APPENDIX: IONISATION RATE COEFFICIENT FOR A CROSS SECTION RISING LINEARLY FROM THRESHOLD

Conventions and premises

Te denotes the electron temperature in energy units, that is, the Boltzmann constant times the thermodynamic temperature. The electrons are non-relativistic, with mass m, speed v and kinetic energy E = mv²/2, and their velocity distribution is an isotropic Maxwellian. The target atoms are at rest, so that v is also the relative speed. The cross section σ depends on E alone. The rate coefficient is K = ⟨σv⟩, the average being taken over the electron distribution; with electron density n and gas density N, the number of ionising collisions per volume and time is nNK. The mean electron speed is written v̄ = √(8Te/(πm)), and the ratio of threshold to temperature is x = Eth/Te.

Problem 1. From speeds to energies

Show that for any cross section σ(E) for which the integral converges,

K = v̄ ∫₀^∞ σ(E) (E/Te²) exp(−E/Te) dE.

Solution

The Maxwellian distribution of speeds, normalised to one, is

F(v) = 4π (m/(2πTe))^(3/2) v² exp(−mv²/(2Te)).

The rate coefficient is therefore K = ∫₀^∞ σ v F(v) dv. The energy is introduced through v² = 2E/m and dE = mv dv, so that

v³ dv = v² (v dv) = (2E/m)(dE/m) = 2E dE/m².

This gives

v F(v) dv = 4π (m/(2πTe))^(3/2) (2E/m²) exp(−E/Te) dE.

The constants combine as

8π/(m² (2π)^(3/2)) · m^(3/2) = √(8/(πm)),

and the remaining power of temperature is Te^(−3/2) = √Te/Te². Hence

v F(v) dv = v̄ (E/Te²) exp(−E/Te) dE,

which is the stated kernel. Its weight (E/Te²) exp(−E/Te) integrates to one over all energies. A constant cross section σ₀ thus gives K = σ₀v̄, in agreement with the definition of the mean speed.

Problem 2. The linear cross section

Let σ = 0 for E ≤ Eth and σ = C(E − Eth) for E > Eth, where C is a constant with the dimension of area per energy. Find K in closed form, and find its leading form for Te ≪ Eth.

Solution

The excess energy u = E − Eth runs from zero to infinity. With E = Eth + u, the result of Problem 1 becomes

K = C v̄ exp(−Eth/Te) Te⁻² ∫₀^∞ u(Eth + u) exp(−u/Te) du.

The moments needed follow from ∫₀^∞ uⁿ exp(−u/Te) du = n! Te^(n+1):

∫₀^∞ u exp(−u/Te) du = Te²,
∫₀^∞ u² exp(−u/Te) du = 2Te³.

The integral is thus Eth Te² + 2Te³, and division by Te² yields

K = C v̄ (Eth + 2Te) exp(−Eth/Te).

The term Eth comes from the threshold part of the factor E in the kernel, and the term 2Te from its excess part. Factoring out Eth gives

K = C v̄ Eth exp(−Eth/Te) (1 + 2/x).

For x → ∞ the bracket tends to one, and the leading form is C v̄ Eth exp(−Eth/Te). This is an Arrhenius exponential whose prefactor varies as √Te. The leading form lies below K at every finite x, since the bracket exceeds one.

Problem 3. Which electrons ionise

For the cross section of Problem 2, find the most probable and the mean excess energy of the electrons that ionise, each taken immediately before the collision. Then find the fraction f of K that comes from excess energies above a value U. Use f to bound the change in K when the cross section follows the line up to u = U and lies between zero and the line beyond it.

Solution

The collisions are distributed in excess energy in proportion to

g(u) = u(Eth + u) exp(−u/Te).

Setting dg/du = 0 gives Te(Eth + 2u) = u(Eth + u), or

u² + (Eth − 2Te)u − Eth Te = 0.

The product of the two roots is negative, so one root is positive. It is the maximum, because g vanishes at both ends of the range and is positive between them:

u* = [2Te − Eth + √(Eth² + 4Te²)]/2.

The mean excess energy is the ratio of two integrals built from the same moments as before:

⟨u⟩ = (2Eth Te³ + 6Te⁴)/(Eth Te² + 2Te³) = 2Te (Eth + 3Te)/(Eth + 2Te).

The last quotient lies between 1 and 3/2, so ⟨u⟩ lies between 2Te and 3Te. For Te ≪ Eth the limits are u* → Te and ⟨u⟩ → 2Te. The ionising electrons then occupy a band above threshold whose width is set by Te.

For the fraction above U, let y = U/Te. Integration by parts gives

∫_U^∞ u exp(−u/Te) du = Te² (1 + y) exp(−y),
∫_U^∞ u² exp(−u/Te) du = Te³ (2 + 2y + y²) exp(−y).

Multiplying the first by Eth, adding the second and dividing by Te²(Eth + 2Te) leads to

f = exp(−y) [1 + y + y² Te/(Eth + 2Te)].

At U = 0 this equals one, as it must. If the cross section departs from the line above u = U but stays between zero and the line, the rate coefficient loses at most the contribution f K. It therefore lies between (1 − f)K and K.

Problem 4. Sensitivity to the electron temperature

Define s = d ln K/d ln Te at fixed C and Eth. Find s, its form for Te ≪ Eth, and its relation to the mean energy of the ionising electrons. Show that s falls as Te rises.

Solution

The logarithm of the rate coefficient is

ln K = constant + (1/2) ln Te + ln(Eth + 2Te) − Eth/Te.

Multiplying its derivative by Te gives

s = Eth/Te + 1/2 + 2Te/(Eth + 2Te).

The first term comes from the exponential, the second from the mean speed and the third from the factor Eth + 2Te. The third term is positive and smaller than 2Te/Eth, so that for Te ≪ Eth

s ≈ Eth/Te + 1/2,

with an error that vanishes in proportion to Te/Eth.

The same result follows from the general kernel. Since v̄/Te² is proportional to Te^(−3/2), Problem 1 gives

K ∝ Te^(−3/2) ∫₀^∞ σ(E) E exp(−E/Te) dE.

Differentiation of the exponential brings down a factor E/Te², which yields

s = ⟨E⟩/Te − 3/2,

where ⟨E⟩ is the mean energy of the ionising electrons. Inserting ⟨E⟩ = Eth + ⟨u⟩ from Problem 3,

s = x − 3/2 + 2(Eth + 3Te)/(Eth + 2Te) = x − 3/2 + 2 + 2Te/(Eth + 2Te),

which agrees with the direct derivative. The sensitivity is high because the ionising electrons carry an energy many times Te when x is large.

The derivative of s is

ds/dTe = −Eth/Te² + 2Eth/(Eth + 2Te)².

Because (Eth + 2Te)² > 4Te², the second term is smaller than Eth/(2Te²). The derivative is therefore negative, and s falls as Te rises.

Problem 5. The near-Arrhenius form and two bounds

Choose a reference temperature T₀, and let K₀ and s₀ be the values of K and s there. Find the Arrhenius function A exp(−Ea/Te) that has the same value and slope as K at T₀. Compare it with the power law K₀(Te/T₀)^(s₀), and show that K lies between the two at every other temperature.

Solution

Let b = 1/Te. An Arrhenius function is a straight line in a plot of ln K against b, with slope −Ea. The matching slope is

Ea = −d ln K/db = Te s, evaluated at T₀,

and therefore

Ea = Eth + T₀/2 + 2T₀²/(Eth + 2T₀).

The matched activation energy exceeds the threshold. Equality of the values at T₀ fixes the prefactor as A = K₀ exp(Ea/T₀) = K₀ exp(s₀).

The side on which K lies follows from the curvature. In terms of b,

ln K = constant − (3/2) ln b + ln(2 + Eth b) − Eth b,

and its second derivative is

d² ln K/db² = 3/(2b²) − Eth²/(2 + Eth b)².

Since 2 + Eth b > Eth b, the subtracted term is smaller than 1/b². The second derivative thus exceeds 1/(2b²) and is positive. A strictly convex curve lies above its tangent, so

A exp(−Ea/Te) < K for Te ≠ T₀.

The power law is the tangent in a plot of ln K against ln Te. The slope of that plot is s, which falls with Te by Problem 4, so the curve is strictly concave and lies below its tangent:

K < K₀(Te/T₀)^(s₀) for Te ≠ T₀.

The Arrhenius function and the power law thus enclose K from below and above.

Problem 6. Ionisation in a model etch plasma

A low-pressure etch plasma has Te = 3 eV. Its process gas is a model gas with an assumed threshold Eth = 15 eV and an assumed slope C = 2 × 10⁻²¹ m²/eV. The gas pressure is 1 Pa and the gas temperature 400 K. Find K, the ionisation frequency per electron and the sensitivity s. Examine the effect of a cross section that follows the line up to an assumed excess energy U = 15 eV and lies between zero and the line beyond it. Compare K with the two bounds of Problem 5 at 2 eV and 4 eV, and find the change in K for a rise of Te by 5 %.

Solution

The ratio of threshold to temperature is x = 5, and the mean electron speed is v̄ = 1.16 × 10⁶ m/s. Problem 2 gives

K = C v̄ (Eth + 2Te) exp(−Eth/Te) = 3.28 × 10⁻¹⁶ m³/s.

The leading form without the term 2Te gives 2.34 × 10⁻¹⁶ m³/s, which is 71.4 % of this value. The ideal-gas law gives N = 1.81 × 10²⁰ m⁻³, and the ionisation frequency per electron is NK = 5.94 × 10⁴ s⁻¹.

By Problem 3 the ionising electrons have a most probable excess energy of 3.58 eV and a mean excess energy of 6.86 eV. The fraction of K from excess energies above U is f = 6.45 %. For the stated departure from the line, the rate coefficient therefore lies between 3.07 × 10⁻¹⁶ and 3.28 × 10⁻¹⁶ m³/s. The following numbers use the line at all energies above threshold.

The sensitivity is s = 5.79, compared with Eth/Te + 1/2 = 5.50 from the low-temperature form. With T₀ = 3 eV the matched activation energy is Ea = 17.4 eV and the prefactor is A = 1.07 × 10⁻¹³ m³/s. The three functions, in m³/s, are:

Te (eV) | Arrhenius | K | power law
2 | 1.82 × 10⁻¹⁷ | 1.99 × 10⁻¹⁷ | 3.14 × 10⁻¹⁷
3 | 3.28 × 10⁻¹⁶ | 3.28 × 10⁻¹⁶ | 3.28 × 10⁻¹⁶
4 | 1.39 × 10⁻¹⁵ | 1.45 × 10⁻¹⁵ | 1.73 × 10⁻¹⁵

In both outer rows K lies between its bounds, as Problem 5 requires.

The plot below shows the Arrhenius function and the power law, each divided by K, as functions of Te for Eth = 15 eV and a fixed matching temperature T₀ = 3 eV. Both ratios touch one at T₀ without crossing it. Elsewhere in the range shown, the Arrhenius function stays closer to K than the power law does.

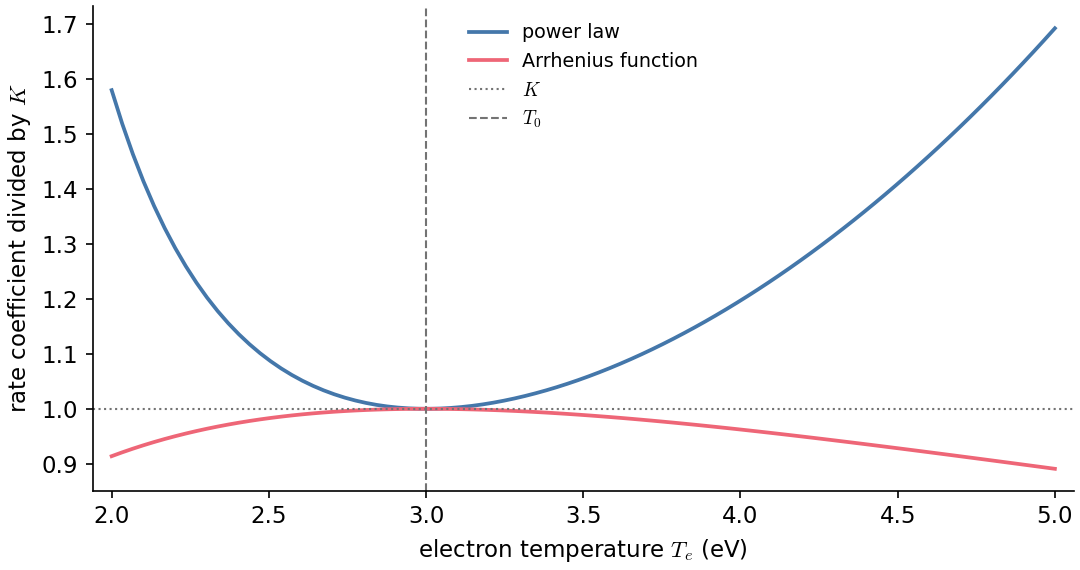

A rise of Te by 5 % increases K by 31.9 % according to the closed form. The power law gives 32.6 %, which is larger because s falls along the way.

Problem 7. How the plasma temperature answers a change of pressure

In the model plasma of Problem 6, ionisation from the ground state is the sole source of ions. The ions are singly charged, have an assumed mass M = 40 amu, and are lost with the frequency uB/d. Here uB = √(Te/M) is the Bohm speed and d is a fixed effective length, equal to the plasma volume divided by the effective loss area. The electron and ion densities are equal. Find the length d for which Te = 3 eV is the steady state. Then find Te after the pressure is doubled at constant gas temperature.

Solution

In the steady state the source nNK equals the loss n uB/d. The plasma density n cancels:

N K = uB/d.

At the initial temperature uB = 2690 m/s, and the balance requires d = uB/(NK) = 4.53 cm.

Both K and uB contain a factor √Te, which cancels as well. Inserting the result of Problem 2 leaves

N d C √(8M/(πm)) (Eth + 2Te) exp(−Eth/Te) = 1.

Taking the logarithm and differentiating at fixed d gives

d ln N + (s − 1/2) d ln Te = 0,

so that

d ln Te/d ln N = −1/(s − 1/2) = −1/[Eth/Te + 2Te/(Eth + 2Te)].

A large sensitivity of the rate coefficient thus means a weak response of the temperature. At the initial state the derivative is −0.189.

Doubling the pressure at constant gas temperature doubles N. The new temperature T′ satisfies

(Eth + 2T′) exp(−Eth/T′) = (1/2)(Eth + 2Te) exp(−Eth/Te).

The left side increases with T′, so the solution is unique. Its numerical value is T′ = 2.65 eV.

If the initial derivative is held constant, the estimate is T′ ≈ Te · 2^(−1/(s − 1/2)) = 2.63 eV. This lies below the solution of the balance, because s − 1/2 grows as the temperature falls and a smaller drop then suffices to halve the left side. At T′ the rate coefficient is 1.54 × 10⁻¹⁶ m³/s, or 47.0 % of its initial value. This ratio is below one half: the doubled gas density would balance an unchanged loss frequency at exactly one half, and the lower Bohm speed reduces the loss by the further factor √(T′/Te).